Why does a spread of bond lengths raise the mean length, and why does that move an ion off centre?

Question

I am applying the bond valence model to a proton between two oxygens in a gate oxide, and to a cation in an oxygen octahedron in a memory oxide. The "distortion theorem" says that unequal bonds are longer on average, by about σ²/(2b), and that an ion in too large a cavity leaves the centre. Can this be proved in two independent ways, and what does each proof assume? And why does moving off centre help at all, if one bond lengthens by as much as the opposite one shortens?

Answer

The bond that shortens gains more valence than the bond that lengthens loses. The theorem extends this statement to any number of bonds and any pattern of lengths.

Definitions and statement

An ion has N ≥ 2 bonds of lengths Rᵢ, with i = 1, …, N. A bond of length R is assigned the valence

s(R) = exp[(R₀ − R)/b],   (1)

with the same constants R₀ and b > 0 for all N bonds. The valence sum is S = Σ s(Rᵢ).

Angle brackets denote the average over the N bonds, with divisor N. Write m = ⟨R⟩ for the mean length and δᵢ = Rᵢ − m for the deviations, so that ⟨δ⟩ = 0. The variance is σ² = ⟨δ²⟩, the third moment is μ₃ = ⟨δ³⟩, and w is the longest length minus the shortest.

For a prescribed valence sum V > 0, the symmetric length R_sym is the length at which N equal bonds supply V. From N s(R_sym) = V,

R_sym = R₀ + b ln(N/V).   (2)

The theorem has three parts.

(A) At fixed mean length m, the valence sum obeys S ≥ N s(m).

(B) At fixed valence sum S = V, the excess length Δ = m − R_sym obeys Δ ≥ 0.

(C) To leading order in w/b, this excess is Δ ≈ σ²/(2b).

In (A) and (B), equality holds for equal bonds, and the inequality is strict for every other set of lengths.

Derivation 1: compare each bond with the tangent at the mean

Let s(R) be any positive function with a continuous second derivative, with s′ < 0 and s″ > 0 over the range of the bond lengths. The function (1) qualifies, since s′ = −s/b and s″ = s/b².

Taylor's theorem with the Lagrange remainder gives, for each bond,

s(Rᵢ) = s(m) + s′(m) δᵢ + ½ s″(ξᵢ) δᵢ²,   (3)

where ξᵢ lies between m and Rᵢ. Average (3) over the bonds. The linear term drops out because ⟨δ⟩ = 0, which leaves

S/N − s(m) = ½ ⟨s″(ξᵢ) δᵢ²⟩.   (4)

Every term on the right is non-negative, and a bond with δᵢ ≠ 0 contributes a positive one. This proves (A), including the condition for equality.

Now impose S = V, so that S/N = s(R_sym). For unequal bonds, (4) says that s(R_sym) > s(m). Since s decreases with length, R_sym < m. For equal bonds R_sym = m. This proves (B).

To find the size of Δ, apply the mean value theorem to the left side of (4):

s(R_sym) − s(m) = |s′(η)| Δ,

with η between R_sym and m. Equating the two expressions gives

Δ = ⟨s″(ξᵢ) δᵢ²⟩ / (2|s′(η)|).   (5)

The value s(R_sym) is the average of the bond valences, so R_sym lies between the shortest and the longest bond. The same is then true of η, and it is true of every ξᵢ. As w shrinks to zero at fixed V, all these points approach R_sym, and

Δ/σ² → s″(R_sym) / (2|s′(R_sym)|).   (6)

For the exponential (1), the ratio s″(ξᵢ)/|s′(η)| equals (1/b) exp[(η − ξᵢ)/b]. Because |η − ξᵢ| ≤ w, equation (5) is bracketed for a spread of any size:

exp(−w/b) σ²/(2b) ≤ Δ ≤ exp(w/b) σ²/(2b).   (7)

Both exponential factors tend to 1 as w/b → 0, which proves (C).

Derivation 2: level the bonds two at a time

This route starts again from (1) and uses its multiplication rule,

s(m + δ) = s(m) exp(−δ/b).   (8)

The plan is to turn the distorted set of bonds into the regular one by a finite sequence of steps, recording the valence lost in each.

If the bonds are not all equal, at least one is longer than the mean and at least one is shorter. Call their lengths m + p and m − q, with p > 0 and q > 0. Replace them by bonds of lengths m and m + p − q, and leave the rest alone. The total length is unchanged, so the mean is still m.

By (8), this step lowers the valence sum by

s(m) [exp(−p/b) + exp(q/b) − 1 − exp((q − p)/b)]
= s(m) [1 − exp(−p/b)] [exp(q/b) − 1].

Both brackets in the factored form are positive, so the step strictly lowers S.

Each step sets at least one more bond to the length m, and such a bond is never chosen again. Once N − 1 bonds have that length, the last has it too, because the deviations sum to zero. The process therefore ends after at most N − 1 steps, with valence sum N s(m).

Label the steps by k and add up their losses. The original valence sum was

S = N s(m) (1 + G),   (9)

G = (1/N) Σₖ [1 − exp(−pₖ/b)] [exp(qₖ/b) − 1].

For equal bonds there are no steps and G = 0. Otherwise G > 0, which proves (A).

If S = V, then (8) also gives S = N s(R_sym) = N s(m) exp(Δ/b). Comparison with (9) yields

Δ = b ln(1 + G),   (10)

which proves (B). Since G is built from the deviations and b, the excess length for given deviations is independent of R₀ and V.

To connect G with the variance, follow the moments through the same steps. One step lowers the sum of squared deviations by

p² + q² − (p − q)² = 2pq,

and the sum of cubed deviations by

p³ − q³ − (p − q)³ = 3pq(p − q).

Both sums end at zero, so their original values were

Nσ² = 2 Σₖ pₖqₖ,   Nμ₃ = 3 Σₖ pₖqₖ(pₖ − qₖ).   (11)

The new deviation p − q lies between −q and p, so no step widens the range, and every pₖ and qₖ is at most w. For small w/b, each term of G can then be expanded:

[1 − exp(−p/b)] [exp(q/b) − 1] = pq/b² − pq(p − q)/(2b³) + O(w⁴/b⁴).

Summing with (11) gives G = σ²/(2b²) − μ₃/(6b³) + O(w⁴/b⁴). As G is of order w²/b², replacing ln(1 + G) by G in (10) changes the result at fourth order. Hence

Δ = σ²/(2b) − μ₃/(6b²) + O(w⁴/b³).   (12)

This proves (C) and supplies the next term.

As an example, take six bonds with an assumed model value b = 0.40 Å, and let d = 0.04 Å. Let one bond lie 5d below the mean and five lie d above it. Levelling takes five steps, with p = d and q = 5d, 4d, 3d, 2d, d. Equation (10) gives Δ = 0.0114 Å, and the two terms of (12) give 0.0113 Å.

Reversing all the deviations gives Δ = 0.00873 Å from (10) and 0.00867 Å from (12). Both patterns have σ²/(2b) = 0.0100 Å. At equal variance, the pattern with one short bond thus has the larger excess length.

What each route assumes

Derivation 1 assumes a smooth valence function common to all the bonds. Part (A) uses its convexity, and part (B) adds that it decreases. The exponential form enters at the last step, where it fixes the coefficient 1/(2b) and the bounds (7). For a power law s = (R₀/R)ⁿ with n > 0, parts (A) and (B) therefore still hold, and (6) gives Δ ≈ (n + 1)σ²/(2R_sym).

Derivation 2 assumes the exponential form from the outset, through (8), and a finite number of bonds. It obtains (A), (B) and the identity (10) by algebra, without differentiating s. Small w/b is needed for the expansion (12), and for nothing before it.

Both routes take R₀ and b to be the same for all bonds and independent of the distortion. If the bonds have different constants R₀ᵢ but a common b, both go through with Rᵢ − R₀ᵢ in place of Rᵢ. The reference state is then the one with equal valences, and σ² is the variance of Rᵢ − R₀ᵢ.

Neither route contains an energy or says which value S must take. To deduce a position, add two premises: the ion sits at a point where S equals its valence V (the valence sum rule), and the surrounding oxygens are held fixed.

Let a be the distance from the centre of the cavity to each oxygen. A centred ion has S = V exp[−(a − R_sym)/b]. "Too large a cavity" means a > R_sym, for which this sum falls short of V and the rule excludes the centre.

The proton in an O–H–O bridge

Take a linear bridge in a model gate oxide, with N = 2, V = 1 and an O···O distance of 2a. A displacement u along the axis, with |u| < a, gives bonds of lengths a − u and a + u. The mean stays at a, and σ = |u|. The valence sum is

S = 2 s(a) cosh(u/b),

which exceeds its centred value for every u ≠ 0. The rule S = 1 becomes

cosh(u/b) = exp[(a − R_sym)/b].   (13)

For a < R_sym there is no solution, since the proton is overbonded even at the centre. For a = R_sym the solution is the symmetric bond, u = 0. For a > R_sym there are two mirror-image solutions, O–H···O and O···H–O. Near the threshold, (C) gives u ≈ ±√[2b(a − R_sym)].

Assume R₀ = 0.90 Å and the same b as above. The model bridge is then symmetric at an O···O distance of 2.355 Å. For wider bridges, (13) gives:

O···O = 2.40 Å: bonds 1.064 and 1.336 Å, Δ = 0.0227 Å, σ²/(2b) = 0.0232 Å

O···O = 2.60 Å: bonds 0.970 and 1.630 Å, Δ = 0.123 Å, σ²/(2b) = 0.136 Å

O···O = 2.80 Å: bonds 0.938 and 1.862 Å, Δ = 0.223 Å, σ²/(2b) = 0.267 Å

In these rows the short bond contracts as the oxygens separate, and σ²/(2b) overestimates Δ by a factor that grows with the spread.

The two equal bonds split into a short and a long one as soon as the O···O distance exceeds 2.355 Å, and the gap between their mean and R_sym is the excess length Δ. The plot shows the lengths that keep S = 1, with R₀ = 0.90 Å and b = 0.40 Å, from the exact rule (13) and from the estimate u ≈ √[2b(a − R_sym)] given by (C). The estimate follows the steep opening near the threshold but gives too small a splitting in wider bridges.

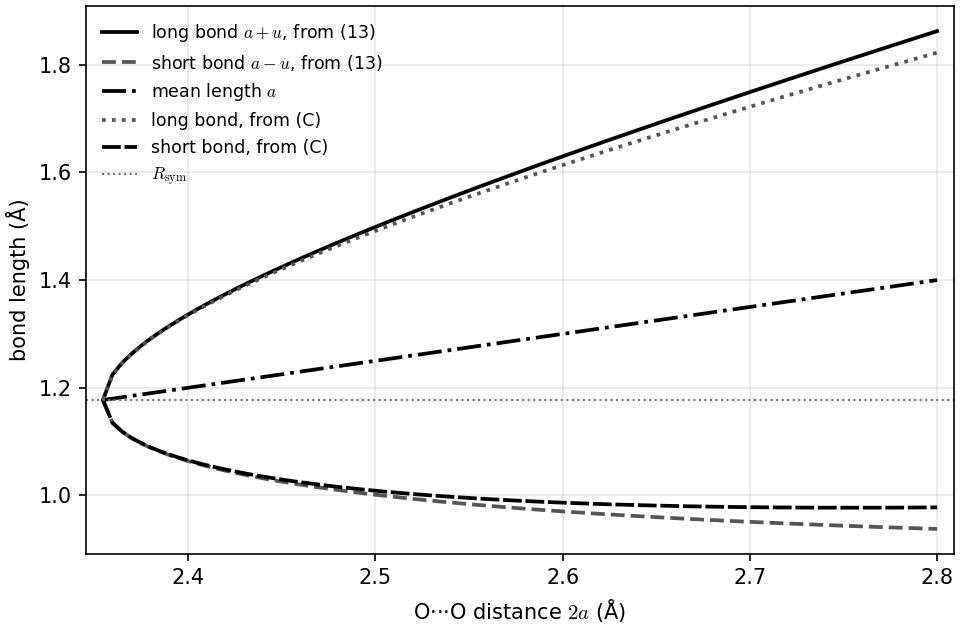

The cation in an octahedron

Take a model memory oxide with N = 6 and V = 4, and move the cation by u toward one vertex, with 0 < u < a. Two bonds have lengths a − u and a + u, and four have length ρ = √(a² + u²). Thus

S = s(a) [2 cosh(u/b) + 4 exp(−(ρ − a)/b)].   (14)

Here the mean length changes as well: to second order, m = a + u²/(3a) and σ² = u²/3. The spread raises S while the growth of the mean lowers it, and the expansion of (14) shows the balance:

S = 6 s(a) [1 + (1 − 2b/a) u²/(6b²) + O(u⁴)].

A small displacement therefore raises the valence sum if a > 2b and lowers it if a < 2b. For a > 2b the rise continues along the whole path. Indeed,

dS/du = (2 s(a)/b) [sinh(u/b) − (2u/ρ) exp(−(ρ − a)/b)],

and the bracket exceeds u/b − 2u/a because sinh(u/b) > u/b and ρ > a. The rule S = V then has at most one solution along this path. Near the threshold, (C) reads a + u²/(3a) − R_sym ≈ u²/(6b), so

u² ≈ 6b(a − R_sym)/(1 − 2b/a).   (15)

Assume R₀ = 1.80 Å and again the same b, which gives R_sym = 1.962 Å. Three model cages, each with a > R_sym and a > 2b, give:

a = 1.97 Å: centred S = 3.92, u = 0.176 Å from (14), 0.178 Å from (15)

a = 1.98 Å: centred S = 3.83, u = 0.261 Å from (14), 0.268 Å from (15)

a = 2.00 Å: centred S = 3.64, u = 0.371 Å from (14), 0.389 Å from (15)

In each cage the centred cation is underbonded, and the displacement restores S = 4. By the symmetry of the octahedron, the same displacement toward any of the six vertices satisfies the rule, so the rule fixes the distance along each of these directions without selecting one of them.